# Flory jamming of a two-site precursor on a hydroxyl row

I want the fraction of hydroxyls that dimethylzinc consumes along a step edge when each molecule needs two adjacent hydroxyls. For a long, initially full row, with reaction rate $k$ per intact pair, I shall show that the consumed fraction is

$$\theta(t)=1-\exp\!\left[-2\left(1-e^{-kt}\right)\right],$$

so that a fraction $e^{-2}=$ 0.135 of the hydroxyls is stranded at saturation. My route is to solve a row of finite length exactly, let it grow, and then check the stranded count by a separate argument that contains no time.

## Premises and conventions

1. The hydroxyls sit on a straight row of $N$ sites. At $t=0$ every site carries one hydroxyl.
2. One molecule reacts with two neighbouring hydroxyls in a single event and loses both methyl ligands as methane:
$$\mathrm{Zn(CH_3)_2}+2\,\mathrm{OH^*}\longrightarrow \mathrm{Zn(O^*)_2}+2\,\mathrm{CH_4}.$$
The asterisk marks a surface species.
3. Each pair of neighbouring intact hydroxyls reacts at the same rate $k$, independently of what surrounds the pair. A pair with at least one consumed member does not react.
4. Nothing else happens: no reaction with a single hydroxyl, no desorption of zinc, no migration of zinc or hydrogen, and no renewal of hydroxyls.

"Intact" means that the hydroxyl is still present. The consumed fraction $\theta$ counts hydroxyls, so the number of zinc atoms per original hydroxyl is $\theta/2$. I measure time by

$$\tau=kt,\qquad s=1-e^{-\tau},$$

where $s$ runs from 0 to 1 as $t$ runs from 0 to infinity.

## Rate equations for intact blocks

I choose a block of $n\ge 1$ consecutive sites, with $l$ sites of the row to its left and $r$ to its right, so that $l+n+r=N$. Let $E_{l,n,r}(\tau)$ be the probability that all $n$ sites of the block are intact. The $l$ and $r$ outer sites may be in any state.

An intact block can be spoiled in two ways.

- One of the $n-1$ pairs inside the block reacts. All these pairs are intact while the block is, so this contributes a loss $(n-1)E_{l,n,r}$ per unit $\tau$.
- A pair that straddles an end of the block reacts. This requires the adjacent outer site to be intact too, hence an intact block of $n+1$ sites. The left end contributes a loss $E_{l-1,n+1,r}$ and the right end a loss $E_{l,n+1,r-1}$.

There is no gain term, because consumption is irreversible. Therefore

$$\frac{dE_{l,n,r}}{d\tau}=-(n-1)E_{l,n,r}-E_{l-1,n+1,r}-E_{l,n+1,r-1},\qquad E_{l,n,r}(0)=1. \tag{1}$$

A term with a negative index is zero, since there is no straddling pair at the end of the row. For $n=1$ the first term vanishes and the two others are the two pairs to which a single site belongs.

Equation (1) involves no assumption about correlations. It also closes: the block that fills the whole row, $l=r=0$, obeys an equation of its own. Its solution is the source for blocks with $l+r=1$, these are the source for $l+r=2$, and so on. At each stage I have a linear first-order equation with a known source and a known initial value, which has one solution. Any set of functions that satisfies (1) with its initial values is therefore the answer.

## Solution for a finite row

The two ends of a block enter (1) additively, which suggests a product with one factor for each side:

$$E_{l,n,r}=e^{-(n-1)\tau}f_l\,f_r. \tag{2}$$

Inserting this in (1), the derivative of the exponential cancels the term $-(n-1)E_{l,n,r}$. After division by $e^{-(n-1)\tau}$ there remains

$$\frac{df_l}{d\tau}f_r+f_l\frac{df_r}{d\tau}=-e^{-\tau}\left(f_{l-1}f_r+f_lf_{r-1}\right).$$

This holds if each factor obeys $df_r/d\tau=-e^{-\tau}f_{r-1}$. Since $ds=e^{-\tau}d\tau$, the condition becomes

$$\frac{df_r}{ds}=-f_{r-1},\qquad f_r(s=0)=1,\qquad f_{-1}=0.$$

Starting from $f_0=1$ and integrating repeatedly, I get a truncated exponential series:

$$f_r(s)=\sum_{j=0}^{r}\frac{(-s)^j}{j!}. \tag{3}$$

Differentiating (3) removes the term $j=0$ and shifts the others down by one, which reproduces $-f_{r-1}$. At $s=0$ the term $j=0$ leaves $f_r=1$, so (2) has the required initial value. By the uniqueness just established, (2) with (3) is the solution.

The factor $f_r$ has a direct meaning. With $l=0$ and $n=1$, equation (2) gives $E_{0,1,r}=f_r$: it is the probability that the end site of a row is intact when $r$ sites lie beside it. For a site inside the row, $E_{l,1,r}=f_lf_r$, so the survival probability is the product of the values for its left and right sides.

## The long row

Now I let $l$ and $r$ grow at fixed $n$. Taylor's theorem for $e^{-s}$, whose derivatives do not exceed 1 in magnitude for $0\le s\le1$, gives

$$\left|f_r(s)-e^{-s}\right|\le\frac{s^{r+1}}{(r+1)!}\le\frac{1}{(r+1)!}.$$

The last bound does not depend on time. The limit of a long row and the limit of long time can therefore be taken in either order. For a block far from both ends,

$$E_n=e^{-(n-1)\tau}\,e^{-2s}=e^{-(n-1)\tau}\exp\!\left[-2(1-e^{-\tau})\right]. \tag{4}$$

The intact fraction is $E_1$, so the consumed fraction is

$$\boxed{\theta(t)=1-E_1=1-\exp\!\left[-2\left(1-e^{-kt}\right)\right]} \tag{5}$$

As $t\to\infty$, $s\to1$ and

$$\theta_\infty=1-e^{-2}=\text{0.865},\qquad 1-\theta_\infty=e^{-2}=\text{0.135}. \tag{6}$$

The factor 2 in the exponent comes from the two sides of a site, each of which contributes $e^{-s}$.

## Why the reaction stops

For $n=2$, equation (4) gives $E_2=e^{-\tau}E_1$. Given an intact hydroxyl, its right neighbour is intact with probability $e^{-\tau}$. This goes to zero, whereas $E_1$ goes to $e^{-2}$. The remaining hydroxyls are thus isolated, and by premise 3 an isolated hydroxyl has no way to react.

I can also follow the stranding while it occurs. The probability that a site is intact while both its neighbours are consumed follows by inclusion and exclusion:

$$E_1-2E_2+E_3=E_1\left(1-2e^{-\tau}+e^{-2\tau}\right)=s^2e^{-2s}. \tag{7}$$

So a fraction $s^2$ of the hydroxyls still intact is already stranded.

At saturation the density of stranded hydroxyls is $e^{-2}$ per site and that of zinc is $(1-e^{-2})/2$ per site. Their ratio gives the mean number of zinc atoms per stranded hydroxyl:

$$\frac{1-e^{-2}}{2e^{-2}}=\frac{e^2-1}{2}=\text{3.19}.$$

## What a random-mixing closure would give

For a long row, (1) with $n=1$ reads $dE_1/d\tau=-2E_2$. If I replaced $E_2$ by $E_1^2$, as though neighbouring sites were independent, I would have

$$\frac{dE_1}{d\tau}=-2E_1^2\quad\Longrightarrow\quad E_1=\frac{1}{1+2\tau}\longrightarrow 0 .$$

That closure loses the stranded hydroxyls altogether. The correct ratio follows from (4):

$$\frac{E_2}{E_1^2}=e^{2s-\tau}. \tag{8}$$

The exponent $2(1-e^{-\tau})-\tau$ starts at zero with slope 1. Its slope $2e^{-\tau}-1$ changes sign once, at $\tau=\ln2$, after which the exponent falls without bound. It therefore has one positive zero, at $\tau=$ 1.59. Before that point intact neighbours are more frequent than under random mixing, because hydroxyls vanish in adjacent pairs and leave intact stretches between them. After it they are less frequent, because the surviving pairs are being used up.

How does the error of random mixing show up in the intact fraction $E_1$ as the reaction proceeds? Plotted against $\tau$ for a long row, the closure at first leaves too many hydroxyls intact, then crosses the exact curve and leaves too few. The exact curve levels off at $e^{-2}=$ 0.135, while the closure keeps falling.

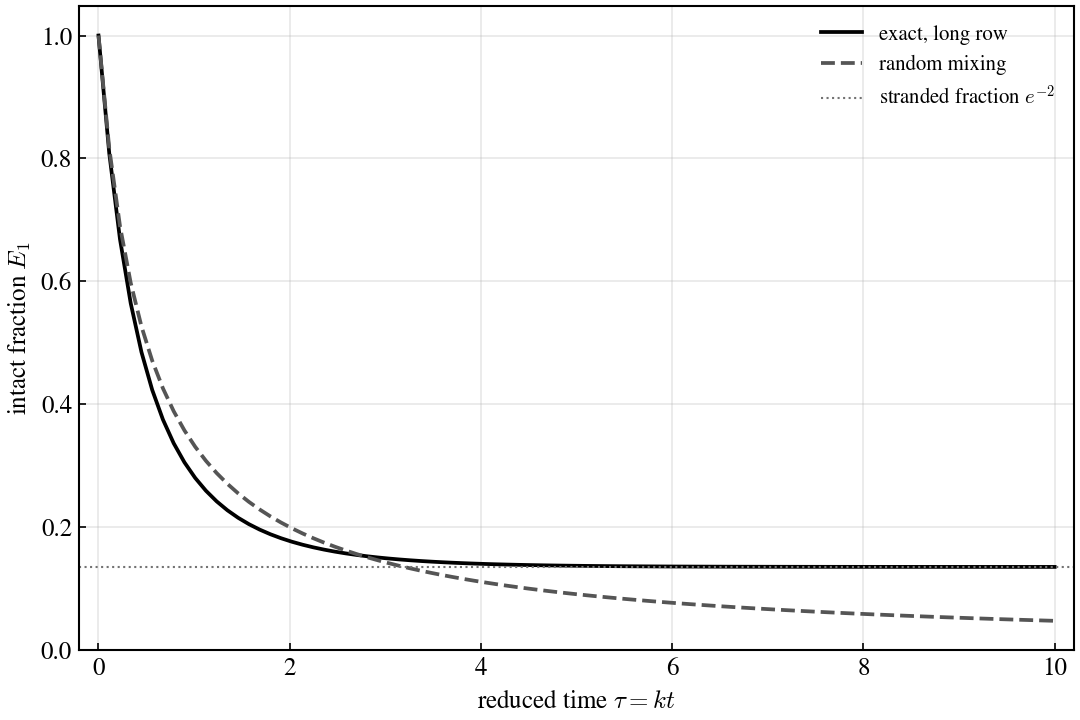

## Ends of the row

A step edge has finite length, so I keep the end correction. The mean number of intact hydroxyls in a row of $N$ sites is the sum of (2) over all single sites:

$$M_N(s)=\sum_{i=1}^{N}f_{i-1}(s)\,f_{N-i}(s).$$

This is a convolution, which a generating function turns into a product. The $f_r$ are partial sums of the series of $e^{-s}$, so for $|x|<1$

$$\sum_{r\ge0}f_rx^r=\frac{e^{-sx}}{1-x},\qquad \sum_{N\ge1}M_Nx^{N-1}=\frac{e^{-2sx}}{(1-x)^2}.$$

With $(1-x)^{-2}=\sum_{q\ge0}(q+1)x^q$, the coefficient of $x^{N-1}$ is

$$M_N(s)=\sum_{j=0}^{N-1}(N-j)\frac{(-2s)^j}{j!}. \tag{9}$$

Extending the sum to infinity and using $\sum_j j\,y^j/j!=y\,e^y$ with $y=-2s$, I find

$$M_N(s)=(N+2s)\,e^{-2s}+R_N,\qquad |R_N|\le 2\sum_{j\ge N}\frac{2^j}{j!}. \tag{10}$$

The remainder $R_N$ tends to zero as $N$ grows, since it is bounded by the tail of the series for $e^2$. Dividing (10) by $N$ returns the intact fraction $e^{-2s}$ of the long row. At saturation the two ends together add $2e^{-2}$ stranded hydroxyls to the bulk value $Ne^{-2}$.

## Independent count of the stranded hydroxyls

Flory's argument reaches the final state without any rate equation. Let $S_n$ be the mean number of hydroxyls stranded when a full row of $n$ sites has reacted to the end. Then $S_0=0$ and $S_1=1$.

For $n\ge2$ the first event is equally likely at each of the $n-1$ pairs, because all have the same rate. It leaves $j$ full sites on the left and $n-2-j$ on the right. The consumed pair separates the two pieces, so each then reacts as a fresh full row. Averaging over $j$, and noting that both pieces contribute the same sum, I get

$$(n-1)S_n=2\sum_{j=0}^{n-2}S_j. \tag{11}$$

Let $G(x)=\sum_nS_nx^n$, which converges for $|x|<1$ because $0\le S_n\le n$. Multiplying (11) by $x^n$ and summing gives

$$xG'-G=\frac{2x^2}{1-x}G\quad\Longrightarrow\quad \frac{G'}{G}=\frac1x-2+\frac{2}{1-x}.$$

Integration, with the constant fixed by $S_1=1$, yields

$$G(x)=\frac{x\,e^{-2x}}{(1-x)^2}.$$

This is $x$ times the generating function of $M_N$ at $s=1$. Hence $S_N=M_N(1)$ for every $N$, and $S_N/N\to e^{-2}$, in agreement with (6).

Four sites can be checked by hand. The first event hits the middle pair with probability 1/3 and strands two hydroxyls. Otherwise it hits an end pair, and the remaining pair reacts later, which strands none. The mean is 2/3, and (9) gives $4-6+4-4/3=2/3$.

## Time to a chosen degree of saturation

To find when $\theta$ reaches a fraction $\phi<1$ of its final value, I set $\theta=\phi\,\theta_\infty$ in (5). Taking the logarithm gives $1-e^{-kt}=-\tfrac12\ln(1-\phi\theta_\infty)$, hence

$$t_\phi=-\frac1k\ln\!\left[1+\tfrac12\ln\left(1-\phi\,\theta_\infty\right)\right]. \tag{12}$$

The last part of the approach is exponential. Expanding (5) for small $e^{-kt}$ gives

$$\theta_\infty-\theta\simeq 2e^{-2}e^{-kt}.$$

## Numerical illustration: dimethylzinc on a step edge

I take a model step edge that carries a row of 100 hydroxyls, exposed to dimethylzinc at 450 K and a constant partial pressure of 1 Pa. The molecular mass is 95.45 amu. The hydroxyl spacing is an assumed $a=$ 0.3 nm.

To obtain $k$, I give each pair a capture area of length $a$, centred between its two hydroxyls, and an assumed width $w=$ 0.3 nm. These areas lie side by side without overlap. A molecule that strikes the area of an intact pair reacts with an assumed probability $p_r=$ 0.001. For an ideal gas in thermal equilibrium the Hertz–Knudsen law gives the impingement flux, so

$$F=\frac{P}{\sqrt{2\pi m k_BT}},\qquad k=p_r\,F\,a\,w .$$

The flux is 1.27 × 10⁴ nm⁻² s⁻¹ and the rate is $k=$ 1.14 s⁻¹. For a pulse of 1 s this means $kt=$ 1.14 and $s=$ 0.682. The fractions below are the long-row values from (5), (6) and (7). The numbers for the finite row come from (10) without $R_N$.

| Quantity | After the pulse | At saturation |
|---|---|---|
| Consumed fraction $\theta$ | 0.744 | 0.865 |
| Isolated intact hydroxyls per original hydroxyl | 0.119 | 0.135 |
| Mean number of intact hydroxyls in the row | 25.9 | 13.8 |
| Mean number of zinc atoms in the row | 37.0 | 43.1 |

Equation (12) gives the exposure that brings the consumed fraction to 0.99 of its final value: 3.04 s at the same pressure.

The three assumed parameters $a$, $w$ and $p_r$ enter through $k$ alone, so they set the time scale of this model. The saturation column does not depend on them: it follows from the pairwise reaction and the number of sites. **In this model row, on average 13.8 of the 100 hydroxyls remain stranded, however long the dimethylzinc exposure lasts.**